# What dephasing is left at the symmetric operating point of a double dot?

## Question

I am modelling two electrons in a GaAs double dot. My assumed parameters are an exchange frequency $J_0/h$ = 100 MHz, an on-site repulsion $U$ = 1 meV, and quasi-static Gaussian detuning noise of rms $s$ = 8 µeV. I bias the dots at zero detuning, $\varepsilon=0$, where $dJ/d\varepsilon=0$, so linear propagation of the noise gives no dephasing. The next order, $J\approx J_0(1+\varepsilon^2/U^2)$, is supposed to leave the coherence envelope

$$C_0(T)=\left[1+\left(\frac{2J_0s^2T}{\hbar U^2}\right)^2\right]^{-1/4}\tag{1}$$

after a time $T$. What is the smallest model in which I can derive this, in which limit does it hold, and what coherence time does it give?

## Answer

Two sites with one orbital each are enough. For weak noise this model gives an envelope of the form (1), with $U^2$ replaced by $(U+J_0)(U+2J_0)$. Your formula follows when $J_0/U$ is small as well.

### The model

Take the two-site Hubbard Hamiltonian

$$H=-t\sum_\sigma\left(c^\dagger_{L\sigma}c_{R\sigma}+c^\dagger_{R\sigma}c_{L\sigma}\right)+U\sum_{i=L,R}n_{i\uparrow}n_{i\downarrow}+\frac{\varepsilon}{2}(n_L-n_R).$$

Here $t>0$ is the one-electron hopping energy, and $\varepsilon$ is the full difference between the two site energies. There are no spin-dependent terms, and $t$ and $U$ do not fluctuate. All numbers below belong to this model.

Two electrons have six states: three triplets and three singlets. Hopping conserves spin, and a doubly occupied orbital is a singlet, so the triplets are uncoupled and stay at zero energy. Label the singlets by their occupations $(n_L,n_R)$. In the basis $S(1,1)$, $S(2,0)$, $S(0,2)$,

$$H_S=\begin{pmatrix}0&-\sqrt2\,t&-\sqrt2\,t\\-\sqrt2\,t&U+\varepsilon&0\\-\sqrt2\,t&0&U-\varepsilon\end{pmatrix}.\tag{2}$$

Write the lowest eigenvalue as $-J$, so that $J$ is the singlet–triplet splitting.

Both doubly occupied states are needed. If $S(2,0)$ is dropped, the remaining two levels give $J(U+J-\varepsilon)=2t^2$. Then $dJ/d\varepsilon=J/\sqrt{(U-\varepsilon)^2+8t^2}$ is positive, and there is no stationary point.

### The exchange in closed form

The condition $\det(H_S+J)=0$ reads

$$J\left[(U+J)^2-\varepsilon^2\right]=4t^2(U+J).\tag{3}$$

At $\varepsilon=0$ the lowest level obeys $J_0(U+J_0)=4t^2$, so

$$J_0=\tfrac12\left(\sqrt{U^2+16t^2}-U\right).$$

Equation (3) is cubic in $J$ but linear in $\varepsilon^2$. Eliminate $t$ in favour of $J_0$ and solve for $\varepsilon^2$:

$$\varepsilon^2=(J-J_0)\,g(J),\qquad g(J)=\frac{(U+J)(U+J+J_0)}{J}.\tag{4}$$

For $J\ge J_0$ the right side is the product of $1-J_0/J$, $U+J$ and $U+J+J_0$, each non-negative and increasing. Each detuning therefore has one solution $J\ge J_0$. It is even in $\varepsilon$ and has its minimum at $\varepsilon=0$.

To invert (4) near that minimum, define

$$\tilde U^2=(U+J_0)(U+2J_0),\qquad \kappa=1-\frac{J_0}{U+J_0}-\frac{J_0}{U+2J_0}.$$

Then $g(J_0)=\tilde U^2/J_0$ and $g'(J_0)/g(J_0)=-\kappa/J_0$. Iterating $J-J_0=\varepsilon^2/g(J)$ once gives

$$J=J_0\left[1+\frac{\varepsilon^2}{\tilde U^2}+\kappa\,\frac{\varepsilon^4}{\tilde U^4}+O(\varepsilon^6)\right].\tag{5}$$

For $J_0/U\to0$ we have $\tilde U\to U$ and $\kappa\to1$, which recovers your expansion.

### Averaging over the noise

Quasi-static means that $\varepsilon$ is constant during one run and is drawn afresh for each run, from a Gaussian of zero mean and variance $s^2$. Let each run start in an equal superposition of the triplet $T_0$ (spin projection zero) and the lowest singlet at that run's detuning. The probability of finding the same state after time $T$ is $\tfrac12[1+\cos(JT/\hbar)]$. Its average over runs is

$$P(T)=\tfrac12\left[1+\mathrm{Re}\left(e^{-iJ_0T/\hbar}\,W\right)\right],\qquad W=\left\langle e^{-i(J-J_0)T/\hbar}\right\rangle,\tag{6}$$

so $|W|$ is the envelope of the exchange oscillation. Introduce

$$z=\frac{\varepsilon}{s},\qquad \eta=\frac{s^2}{\tilde U^2},\qquad \tau=\frac{\hbar\tilde U^2}{2J_0s^2},\qquad x=\frac{T}{\tau}.$$

By (5), the phase in $W$ is

$$\frac{(J-J_0)T}{\hbar}=\frac x2\left[z^2+\kappa\eta z^4+O(\eta^2)\right].$$

Now let $\eta\to0$ at fixed $x$ and fixed $J_0/U$. The phase factor has modulus one and the Gaussian weight is integrable, so dominated convergence lets us take the limit inside the average:

$$W=\int_{-\infty}^{\infty}\frac{dz}{\sqrt{2\pi}}\,e^{-(1+ix)z^2/2}=(1+ix)^{-1/2}.$$

The root is the principal one, since $W=1$ at $x=0$. Its modulus $C$ and its phase are

$$\boxed{C(T)=\left[1+\left(\frac{2J_0s^2T}{\hbar\tilde U^2}\right)^2\right]^{-1/4}},\qquad \arg W=-\tfrac12\arctan x.\tag{7}$$

The signal is therefore

$$P(T)=\tfrac12\left[1+C(T)\cos\left(\frac{J_0T}{\hbar}+\tfrac12\arctan x\right)\right].$$

The extra phase is an advance, because a detuning of either sign raises $J$. It tends to $\pi/4$ at long times.

At short times $C\simeq1-x^2/4$. At long times the decay is a power law, $C\simeq x^{-1/2}$. This is also how the share of runs that are still in phase scales: they have $|z|\lesssim x^{-1/2}$, a shrinking slice of the flat top of the Gaussian.

### Comparison with the general statement

Let $J(\varepsilon)$ be any splitting that is twice differentiable at $\varepsilon=0$, with $J'(0)=0$ and $J''(0)\ne0$. As $s\to0$ at fixed $s^2T$, the phase tends to $J''(0)s^2Tz^2/2\hbar$. The same integral gives

$$|W|=\left[1+\left(\frac{J''(0)\,s^2T}{\hbar}\right)^2\right]^{-1/4}.\tag{8}$$

The exponent $-1/4$ thus comes from a quadratic extremum sampled by static Gaussian noise. The Hamiltonian supplies the curvature. The three-level model has $J''(0)=2J_0/\tilde U^2$, whereas (1) uses $2J_0/U^2$. Two corrections separate (1) from the full average (6).

**Finite hopping.** The time scale in (1) is $\tau_0=\hbar U^2/(2J_0s^2)$, and

$$\frac{\tau}{\tau_0}=1+\frac{3J_0}{U}+\frac{2J_0^2}{U^2}.$$

The ratio $C/C_0$ rises from 1 at $T=0$ towards $\tilde U/U$ at long times. With your parameters the relative difference stays below $\tilde U/U-1$ = 6.20 × 10⁻⁴.

**Finite noise.** Expand the phase factor to first order in $\eta$ and use $\langle z^4e^{-ixz^2/2}\rangle=3(1+ix)^{-5/2}$. This gives

$$\frac{\delta W}{W}=-\frac{3i\kappa\eta x}{2(1+ix)^2},\qquad \frac{\delta C}{C}=\mathrm{Re}\,\frac{\delta W}{W}=-\frac{3\kappa\eta x^2}{(1+x^2)^2}.\tag{9}$$

This first-order change of the envelope is largest in magnitude at $x=1$, where it is $3\kappa\eta/4$ = 4.79 × 10⁻⁵. It falls off again at longer times.

### Your numbers

Your exchange energy is $J_0$ = 0.414 µeV, which requires $t$ = 10.2 µeV. The two small parameters are $J_0/U$ = 4.14 × 10⁻⁴ and $\eta$ = 6.39 × 10⁻⁵. The time scales are $\tau$ = 12.45 µs and $\tau_0$ = 12.43 µs.

The last column of the table is the average (6), integrated numerically with the untruncated relation (4). It agrees with (7), corrected by (9), to better than one part in a million.

| $T$ (µs) | $C_0$ from (1) | $C$ from (7) | Full three-level model |
|---|---|---|---|
| 5 | 0.96322 | 0.96330 | 0.96328 |
| 12 | 0.84826 | 0.84852 | 0.84848 |
| 25 | 0.66732 | 0.66766 | 0.66764 |
| 50 | 0.49125 | 0.49154 | 0.49153 |
| 100 | 0.35127 | 0.35148 | 0.35148 |

By (7), the envelope falls to one half at $\sqrt{15}\,\tau$ = 48.2 µs. It reaches $1/e$ at $T_{1/e}=\sqrt{e^4-1}\,\tau$ = 91.1 µs. A Gaussian $e^{-x^2/4}$ matched to the initial curvature would reach $1/e$ at $2\tau$ = 24.9 µs, too early by a factor of 3.66.

The envelope (7) and the Gaussian start together, but the Gaussian has practically vanished by $T_{1/e}$, while the envelope continues in its slow $T^{-1/2}$ tail. Both are plotted against $T$ for $J_0/h$ = 100 MHz, $U$ = 1 meV and $s$ = 8 µeV. The points are the full three-level values from the table and lie on (7), from which your formula (1) would be indistinguishable on this scale.

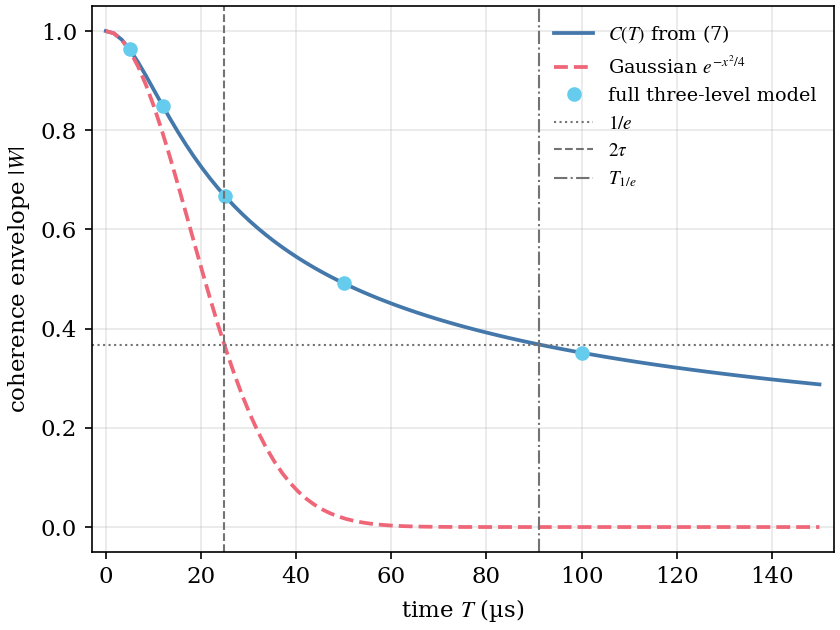

The number of exchange oscillations within the $1/e$ time is

$$N=\frac{J_0T_{1/e}}{h}=\frac{\sqrt{e^4-1}}{4\pi}\,\frac{\tilde U^2}{s^2},$$

which is 9110 here. For $J_0\ll U$, raising $J_0$ speeds up the oscillation and the dephasing in the same proportion, so $N$ is set by $U/s$. Halving the noise amplitude multiplies both $T_{1/e}$ and $N$ by four.